\section*{Lucky-electron lifetime law for hot-carrier damage}

In the model used here, a thin-film transistor under drain stress is damaged only by electrons that reach a threshold energy $\phi$ near the drain. This page derives how the time to a fixed amount of damage depends on drain voltage $V_D$ and drain current $I_D$:
\begin{equation}
\ln\frac{\tau I_D}{W Q_0}=\mathrm{constant}+\frac{\phi\, l}{q\lambda\,(V_D-V_{\mathrm{sat}})} .
\label{eq:goal}
\end{equation}
Here $\tau$ is the lifetime, $W$ the channel width, $\lambda$ the mean free path of the hot electrons and $l$ a length set by the film and the gate insulator. $V_{\mathrm{sat}}$ is the channel potential at which the electron velocity saturates. The reference $Q_0$ is any fixed charge per unit width. It makes the argument of the logarithm a pure number, and changing it changes the constant alone.

\subsection*{Conventions and premises}

The transistor is n-channel with its source at zero potential. The elementary charge $q$ is positive, $I_D$ is the magnitude of the drain current, and $\phi$ is an energy, so $\phi/q$ is a voltage. The coordinate $y$ runs along the channel towards the drain, and $y=0$ is the point where the velocity saturates. The symbol $E=dV/dy$ is the magnitude of the field along the channel. We write
\begin{equation}
U=V_D-V_{\mathrm{sat}}>0 .
\end{equation}

\begin{enumerate}
\item The film has thickness $t_s$ and permittivity $\epsilon_s$. Its potential $V(y)$ is uniform across the thickness, and no flux leaves through the back face. The gate insulator has thickness $t_i$ and permittivity $\epsilon_i$.
\item For $y>0$ the electrons move at a constant velocity, no carriers are generated, and the trapped charge per area does not depend on $y$. For $y<0$ the gradual-channel approximation holds.
\item An electron starts a flight with no kinetic energy and moves along the force. Collisions occur independently, with the same probability per unit path at every energy. Any collision ends the electron's chance of reaching $\phi$ in that flight.
\item A flight that counts for damage takes place in a uniform field equal to the peak field $E_m$. A later section replaces this premise by the calculated field.
\item Each electron of the drain current causes on average $K P$ defects, where $P$ is the probability that a flight reaches $\phi$. The factor $K$ collects the number of flights tried and the chance that an electron with enough energy makes a defect. It does not depend on $V_D$ or $I_D$.
\item $I_D$ and $V_{\mathrm{sat}}$ stay constant during a stress run, and the run ends at a fixed shift of the threshold voltage.
\end{enumerate}

\subsection*{Step 1: the peak field}

Apply Gauss's law to a slice of film of length $dy$ and unit width. The field component along $y$ is $-dV/dy$, so the net outward flux of displacement through the two cross-sections is $-\epsilon_s t_s V''\,dy$. Let $V_G'$ be the gate voltage less the flat-band voltage. The insulator field has the component $(V_G'-V)/t_i$ into the film, of either sign, and contributes the outward flux $-\epsilon_i (V_G'-V)\,dy/t_i$. The enclosed charge is $-Q\,dy$, where $Q$ is the magnitude of the negative mobile and trapped charge per area. Therefore
\begin{equation}
\epsilon_s t_s\frac{d^2V}{dy^2}=Q-\frac{\epsilon_i}{t_i}\,(V_G'-V).
\label{eq:gauss}
\end{equation}

For $y>0$ the mobile charge per area equals $I_D/W$ divided by the constant velocity. By premise 2 the trapped part is constant too, so $Q$ is constant. Its value follows from the gradual-channel side. There the second derivative is dropped from Eq.~(\ref{eq:gauss}), which at $y=0$ leaves
\begin{equation}
Q=\frac{\epsilon_i}{t_i}\,(V_G'-V_{\mathrm{sat}}).
\label{eq:Q}
\end{equation}
Inserting this constant in Eq.~(\ref{eq:gauss}) removes the gate voltage:
\begin{equation}
\frac{d^2V}{dy^2}=\frac{V-V_{\mathrm{sat}}}{l^2},
\qquad
l=\sqrt{\frac{\epsilon_s t_s t_i}{\epsilon_i}} .
\label{eq:ode}
\end{equation}

The conditions at $y=0$ are $V=V_{\mathrm{sat}}$ and $dV/dy=E_{\mathrm{sat}}$, where $E_{\mathrm{sat}}$ is the field at which the velocity saturates. The solution and its derivative are
\begin{equation}
V-V_{\mathrm{sat}}=lE_{\mathrm{sat}}\sinh\frac{y}{l},
\qquad
E=E_{\mathrm{sat}}\cosh\frac{y}{l}.
\end{equation}
The field grows with $y$, so its peak lies at the drain end, where $V=V_D$. With $\cosh^2x=1+\sinh^2x$ the coordinate drops out:
\begin{equation}
E_m=\sqrt{E_{\mathrm{sat}}^2+\left(\frac{U}{l}\right)^2}.
\label{eq:full}
\end{equation}
Since $1\le\sqrt{1+x}\le 1+x/2$ for $x\ge0$, the ratio of $E_m$ to $U/l$ lies between 1 and $1+(lE_{\mathrm{sat}}/U)^2/2$. For $lE_{\mathrm{sat}}\ll U$ we therefore use
\begin{equation}
E_m=\frac{V_D-V_{\mathrm{sat}}}{l}.
\label{eq:peak}
\end{equation}

The saturated region ends where $V=V_D$, so its length is
\begin{equation}
y_D=l\,\mathrm{arsinh}\frac{U}{lE_{\mathrm{sat}}}.
\label{eq:length}
\end{equation}
It has to be shorter than the channel length $L$ for the picture of two regions to apply.

\subsection*{Step 2: the probability of a lucky flight}

Divide a path of length $s$ into $n$ equal pieces. By premise 3 the probability of a collision in a short piece is $s/(n\lambda)$, and the pieces are independent. The probability of no collision along the whole path is
\begin{equation}
S(s)=\lim_{n\to\infty}\left(1-\frac{s}{n\lambda}\right)^n=e^{-s/\lambda}.
\end{equation}
The probability density of the free path is $-dS/ds=e^{-s/\lambda}/\lambda$, and its mean is
\begin{equation}
\int_0^\infty \frac{s}{\lambda}\,e^{-s/\lambda}\,ds=\lambda .
\end{equation}
This identifies $\lambda$ as the mean free path, counted between the collisions named in premise 3.

In the uniform field of premise 4 an electron gains the energy $qE_m s$ over the distance $s$. It reaches $\phi$ after the distance
\begin{equation}
d=\frac{\phi}{qE_m}.
\end{equation}
Every flight at least this long is lucky, so
\begin{equation}
P=S(d)=\exp\left(-\frac{\phi}{q\lambda E_m}\right).
\label{eq:P}
\end{equation}

\subsection*{Step 3: from damage rate to lifetime}

The number of electrons that pass per unit time and unit width is $I_D/(qW)$. By premise 5 the number $N$ of defects per unit width grows at the rate
\begin{equation}
\frac{dN}{dt}=K\,\frac{I_D}{qW}\,\exp\left(-\frac{\phi}{q\lambda E_m}\right).
\label{eq:rate}
\end{equation}
Premise 6 makes the right-hand side constant in time. With $N=0$ at the start, $N$ is this rate multiplied by $t$.

Let the threshold shift be $\Delta V_T=A N^{p}$ with constants $A>0$ and $p>0$. The run ends at the shift $\Delta V_c$, hence at the defect number
\begin{equation}
N_f=\left(\frac{\Delta V_c}{A}\right)^{1/p}.
\end{equation}
This number is the same for every drain voltage. The exponent $p$ enters the lifetime through $N_f$ alone and leaves the voltage dependence untouched. Setting $N(\tau)=N_f$ gives
\begin{equation}
\frac{\tau I_D}{W}=B\,\exp\left(\frac{\phi}{q\lambda E_m}\right),
\qquad
B=\frac{qN_f}{K}.
\label{eq:tau}
\end{equation}
Now insert the peak field of Eq.~(\ref{eq:peak}), divide by $Q_0$ and take the logarithm:
\begin{equation}
\ln\frac{\tau I_D}{WQ_0}=\ln\frac{B}{Q_0}+\frac{\phi\,l}{q\lambda\,(V_D-V_{\mathrm{sat}})}.
\label{eq:law}
\end{equation}
This is Eq.~(\ref{eq:goal}), with the constant identified as $\ln(B/Q_0)$.

\subsection*{Using the law}

Plotted against $1/(V_D-V_{\mathrm{sat}})$, the left-hand side of Eq.~(\ref{eq:law}) is a straight line with slope
\begin{equation}
M=\frac{\phi\,l}{q\lambda},
\end{equation}
which is a voltage. If $l$ is known, the slope gives the ratio $\phi/\lambda$. It does not give $\phi$ and $\lambda$ separately, because scaling both by the same factor leaves $M$ unchanged.

For two runs on equal devices, with subscript $S$ for the stress run and $D$ for the operating point, the constant cancels:
\begin{equation}
\frac{\tau_D}{\tau_S}=\frac{I_{D,S}}{I_{D,D}}\,
\exp\left[M\left(\frac{1}{U_D}-\frac{1}{U_S}\right)\right].
\label{eq:extra}
\end{equation}
If both runs have the same gate voltage and the same $V_{\mathrm{sat}}$, Eq.~(\ref{eq:Q}) gives the same $Q$. With equal trapped charge the mobile charge is equal as well, and so is the current. The current ratio is then 1.

\subsection*{Flight through the calculated field}

Premise 4 assigns the peak field to the whole flight, while Step 1 gives a field that falls away from the drain. We now drop premise 4 and keep the others. Because the field increases towards the drain, the shortest path with potential drop $\phi/q$ is the one that ends at the drain. We take this path for the lucky flight.

With $E_{\mathrm{sat}}$ neglected as in Eq.~(\ref{eq:peak}), the field at potential $V$ is $(V-V_{\mathrm{sat}})/l$. From $dy=dV/E$ the path length is
\begin{equation}
d^*=\int_{V_D-\phi/q}^{V_D}\frac{l\,dV}{V-V_{\mathrm{sat}}}
=-l\ln(1-r),
\qquad
r=\frac{\phi}{qU}<1 .
\label{eq:path}
\end{equation}
The expansion $-\ln(1-r)=r+r^2/2+\dots$ has the first term $l\,r=\phi/(qE_m)=d$. The lifetime law is thus the leading order in $r$, and it holds for $\phi\ll qU$ when the next term, $l r^2/(2\lambda)$, is also small compared with 1.

The exponent $d^*/\lambda$ exceeds $d/\lambda$ by $(l/\lambda)\,g(r)$ with
\begin{equation}
g(r)=-\ln(1-r)-r,
\qquad
\frac{dg}{dr}=\frac{r}{1-r}>0 .
\end{equation}
A lower drain voltage means a larger $r$ and a larger excess. For the same stress reading and the same parameters, the calculated field therefore predicts a longer lifetime at the lower voltage than Eq.~(\ref{eq:extra}) does.

\subsection*{Numerical illustration}

Consider a model of a laterally crystallised silicon transistor with $L=$ 2 $\mu$m, operated at $V_D=$ 10 V. A made-up stress run at 14 V and the same gate voltage ends after 10⁴ s. The current per width is 50 A/m in both cases.

The film is given the static dielectric constant of bulk silicon, 11.7 at 300 K (compiled value, Ioffe Institute). The other parameters are assumed:
\begin{itemize}
\item film thickness 50 nm and insulator thickness 50 nm;
\item relative permittivity of the insulator 3.9;
\item $V_{\mathrm{sat}}=$ 3 V at both drain voltages, and $E_{\mathrm{sat}}=$ 5 V/$\mu$m;
\item damage threshold $\phi=$ 3 eV and mean free path $\lambda=$ 8 nm.
\end{itemize}

Equation~(\ref{eq:ode}) gives $l=$ 86.6 nm, and the slope is $M=$ 32.5 V. The two runs compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Stress run & Operating point \\
\hline
$V_D$ (V) & 14 & 10 \\
$U$ (V) & 11 & 7 \\
$E_m=U/l$ (V/$\mu$m) & 127 & 80.8 \\
$d=\phi/(qE_m)$ (nm) & 23.6 & 37.1 \\
$d/\lambda$ & 2.95 & 4.64 \\
$y_D$ (nm) & 340 & 301 \\
\hline
\end{tabular}
\end{center}

Both saturated regions are shorter than the channel. Their lengths differ by 2.0\% of $L$. At the operating point the peak field of Eq.~(\ref{eq:full}) exceeds $U/l$ by 0.19\%.

The currents are equal, so Eq.~(\ref{eq:extra}) multiplies the stress lifetime by 5.40. The lifetime law predicts
\begin{center}
$\tau=$ 5.40 × 10⁴ s at $V_D=$ 10 V.
\end{center}

The expansion parameter at the operating point is $r=$ 0.429. With the path of Eq.~(\ref{eq:path}) at both voltages, the same stress reading leads to 1.36 × 10⁵ s, which is 2.52 times the prediction of the law. This factor is the effect of premise 4 on the extrapolation. Both lifetimes belong to the model with its assumed parameters.

The plot below shows both predictions against $1/(V_D-V_{\mathrm{sat}})$, matched to the same stress reading, with the current per width fixed at 50 A/m, $V_{\mathrm{sat}}=$ 3 V, $l=$ 86.6 nm, $\phi=$ 3 eV and $\lambda=$ 8 nm. On the logarithmic lifetime axis the law is a straight line, while the result for the calculated field bends upwards. The two meet at the stress run and separate increasingly towards lower drain voltage, to the right.

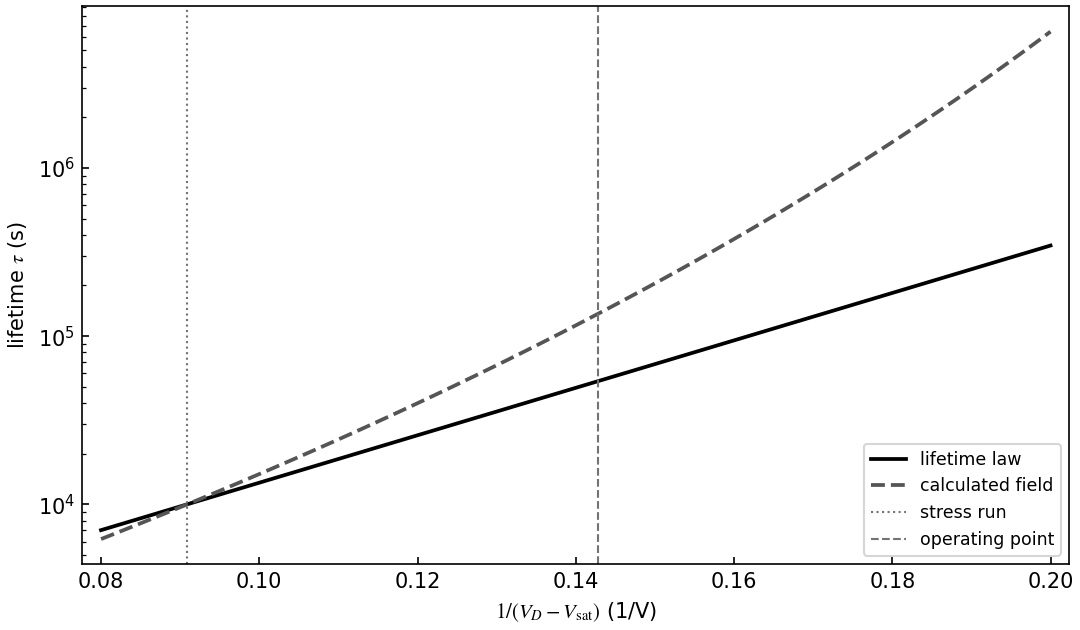

